## Area law for oxygen-limited galvanic attack

A flat pad carries a noble finish of area $A_c$, through which base metal of area $A_a$ is exposed. Both metals are in electrical contact and lie under one water film. Oxygen taken up over the whole pad then drives dissolution of the small exposed area. The aim is to find the dissolution current density there, together with a bound on the error of the simple area law.

### Premises and conventions

The film occupies $0<z<d$, with the metal surface at $z=0$ and the air at $z=d$. Its horizontal cross-section is that of the pad, with area $A=A_c+A_a$. The exposed base metal lies flush with the finish. Current densities are given as positive magnitudes, and $F$ is the charge of one mole of electrons. The premises are:

1. The water is at rest, and the oxygen concentration $u(x,y,z)$ is steady. Oxygen has a constant diffusivity $D$ and does not react within the water.
2. At the air side the water holds the dissolved concentration $c$, so $u=c$ at $z=d$. No oxygen passes through the side faces of the film.
3. Reduction on the noble finish is diffusion limited, so $u=0$ everywhere on it. This requires the potential at every point of the finish to be low enough, with the ohmic drop in the water included.
4. The base metal may reduce oxygen at any rate, including zero, but it does not release oxygen.
5. Each reduced oxygen molecule takes four electrons:
$$\mathrm{O_2+2H_2O+4e^-\rightarrow 4OH^-}.$$
6. Oxygen reduction is the sole cathodic reaction, and dissolution of the base metal is the sole anodic reaction. The pad exchanges no current with an outside circuit.

The quantity sought, $i_a$, is the dissolution current divided by $A_a$. It is therefore an average over the exposed metal. It counts dissolution alone, without subtracting any oxygen reduction that takes place on the same metal.

### Step 1: the mean concentration is linear in height

Oxygen is uncharged, so an electric field does not make it migrate. With no flow and no reaction in the water, conservation of oxygen and Fick's law give

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}=0 .$$

The surface concentration may differ between the two metals, so $u$ may depend on $x$ and $y$ as well as on $z$. The total uptake nevertheless follows from the mean over a horizontal section,

$$m(z)=\frac1A\int_A u(x,y,z)\,dx\,dy .$$

Differentiate twice for $0<z<d$, insert the diffusion equation, and apply the divergence theorem in the plane:

$$m''(z)=-\frac1A\int_A\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}\right)dx\,dy
=-\frac1A\oint\frac{\partial u}{\partial n}\,d\ell=0 .$$

Here $n$ is the outward horizontal normal. The line integral vanishes because no oxygen crosses the side faces. Hence $m$ is a linear function of $z$, and its two end values determine it.

At the top, $m(d)=c$. At the bottom, the noble finish contributes nothing because $u=0$ there. Let $\bar u$ be the mean of $u$ over the exposed base metal, and define $\theta=\bar u/c$. Then

$$m(0)=\frac{A_a}{A}\,\bar u=\frac{A_a}{A}\,\theta c ,
\qquad
m'(z)=\frac{c}{d}\left(1-\theta\frac{A_a}{A}\right).$$

The downward molar flow through any horizontal section is $W=DA\,m'$. In the steady state it equals the total uptake at the metal surface. With $A=A_c+A_a$,

$$W=\frac{Dc}{d}\left(A-\theta A_a\right)
=\frac{Dc}{d}\left[A_c+(1-\theta)A_a\right].$$

The lateral diffusion around the exposed metal is contained in this expression. Its whole effect on the total uptake enters through the single number $\theta$.

### Step 2: the number θ lies between 0 and 1

A concentration cannot be negative, so $\theta\ge0$. For the upper bound, define the excess over the air-side value,

$$v=\max(u-c,\,0).$$

Where $v>0$ its gradient equals that of $u$, and elsewhere its gradient is zero. Multiply the diffusion equation by $v$ and integrate by parts over the film volume $V$ with surface $S$:

$$\int_V|\nabla v|^2\,dV=\oint_S v\,\frac{\partial u}{\partial n}\,dS .$$

In this surface integral $n$ is the outward normal of the film. The integral has four parts:

- At the air side $u=c$, so $v=0$.
- On the noble finish $u=0$, so $v=0$.
- On the side faces $\partial u/\partial n=0$.
- On the base metal the outward normal points along $-z$. The uptake per area is $D\,\partial u/\partial z\ge0$ by premise 4, so $\partial u/\partial n\le0$, while $v\ge0$.

The right side is therefore zero or negative, whereas the left side is zero or positive. Both must vanish, so $v$ is constant throughout the film. Since $v=0$ at the air side, $v=0$ everywhere. Thus $u\le c$, and

$$0\le\theta\le1 .$$

The value $\theta=0$ belongs to base metal that also reduces oxygen at its diffusion limit, with $u=0$ on its surface.

### Step 3: charge balance

By premise 5, the total oxygen-reduction current on both metals is $4FW$. Let $I_c$ be its part on the noble finish and $I_r$ its part on the base metal:

$$I_c+I_r=4FW .$$

The base metal sends a net current $i_aA_a-I_r$ into the water. In the steady state, and without an outside circuit, this equals the current $I_c$ that the noble finish receives from the water:

$$i_aA_a-I_r=I_c .$$

Adding $I_r$ to both sides gives $i_aA_a=4FW$. The division of oxygen reduction between the two metals drops out of the balance, apart from its influence on $\theta$.

Define the limiting current density of the film,

$$i_L=\frac{4FDc}{d}.$$

Inserting $W$ from Step 1 and dividing by $A_a$ yields

$$i_a=i_L\left[\frac{A_c}{A_a}+1-\theta\right],\qquad 0\le\theta\le1 .$$

### Step 4: the area law and its error

Keeping the first term in the bracket gives the cathode-to-anode area law,

$$\boxed{\,i_a\simeq\frac{4FDc}{d}\,\frac{A_c}{A_a}\,}\qquad (A_c\gg A_a).$$

The error follows from the full expression. Relative to the area law, the omitted part is

$$\frac{i_a-i_LA_c/A_a}{i_LA_c/A_a}=(1-\theta)\frac{A_a}{A_c},$$

which lies between zero and $A_a/A_c$. The area law is thus a lower bound on $i_a$ under the stated premises, and its relative error tends to zero as $A_a/A_c$ does. This conclusion does not require the base metal to be inert towards oxygen.

### Consequences

**Pore size.** At fixed pad area, the total dissolution current is

$$i_aA_a=i_L(A-\theta A_a),$$

which lies between $i_LA_c$ and $i_LA$. When $A_a\ll A$, these bounds nearly coincide. Reducing the exposed area then leaves the total current nearly unchanged and concentrates it on less metal, so $i_a$ grows nearly as $1/A_a$.

**Several pores.** The derivation did not use the shape of the exposed area or require it to be connected. For several pores, $A_a$ is their combined area and $i_a$ is the average over all of them. The total charge balance does not determine how the current is divided among the pores.

**Film thickness.** At fixed areas, diffusivity and dissolved concentration, the area law gives $i_a\propto1/d$. Halving the thickness doubles the predicted current density, provided that reduction on the finish remains diffusion limited.

**Comparison with a bare pad.** Let the entire pad be base metal that reduces oxygen at its diffusion limit. Then $u=0$ over the whole metal surface, the oxygen flow is $DcA/d$, and the dissolution current density is $i_L$. The factor $A_c/A_a$ in the area law therefore measures the concentration of attack relative to this bare pad.

### Numerical illustration: nickel at a pore in a gold pad

Take a circular gold pad of diameter 100 µm with one circular pore of diameter 1 µm. Nickel is exposed flush at the pore, and the water film is 10 µm thick. The model uses an assumed oxygen diffusivity $D$ = 2 × 10⁻⁹ m²/s and an assumed dissolved concentration $c$ = 0.25 mol/m³. All six premises are taken to hold, including diffusion-limited reduction over the whole gold surface.

The exposed nickel area is $A_a$ = 0.785 µm². Subtracting it from the pad area gives a gold area $A_c$ = 7853 µm². The area ratio is

$A_c/A_a$ = 9999.

The limiting current density of the film is

$i_L=4FDc/d$ = 19.3 A/m².

Multiplication by the area ratio gives the dissolution current density at the pore:

$i_a$ = 1.93 × 10⁵ A/m², or 19.3 A/cm².

The corresponding total current is 152 nA. By the bound of Step 4, the full expression exceeds this area-law result by a fraction of at most 1.00 × 10⁻⁴, whatever the rate of oxygen reduction on the nickel. These currents are results of the model with its assumed $D$ and $c$.

The dissolution current density $i_a$ is plotted against the pore diameter for the same pad diameter of 100 µm, film thickness of 10 µm, $D$ and $c$, at the two limits $\theta=0$ and $\theta=1$, the latter being the area law. For small pores the two curves nearly coincide and fall steeply as the pore widens. They separate as the pore approaches the size of the pad, where the area law drops towards zero while the upper bound approaches the bare-pad value $i_L$.

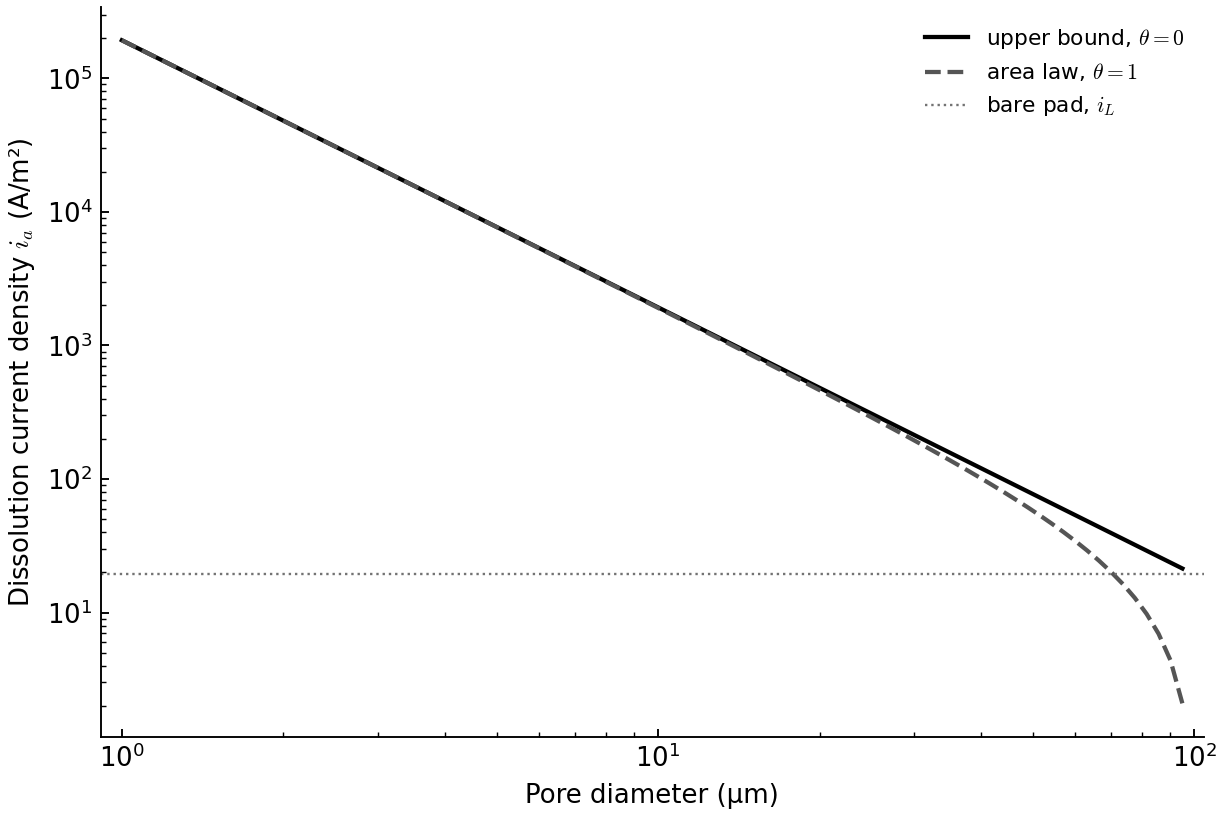

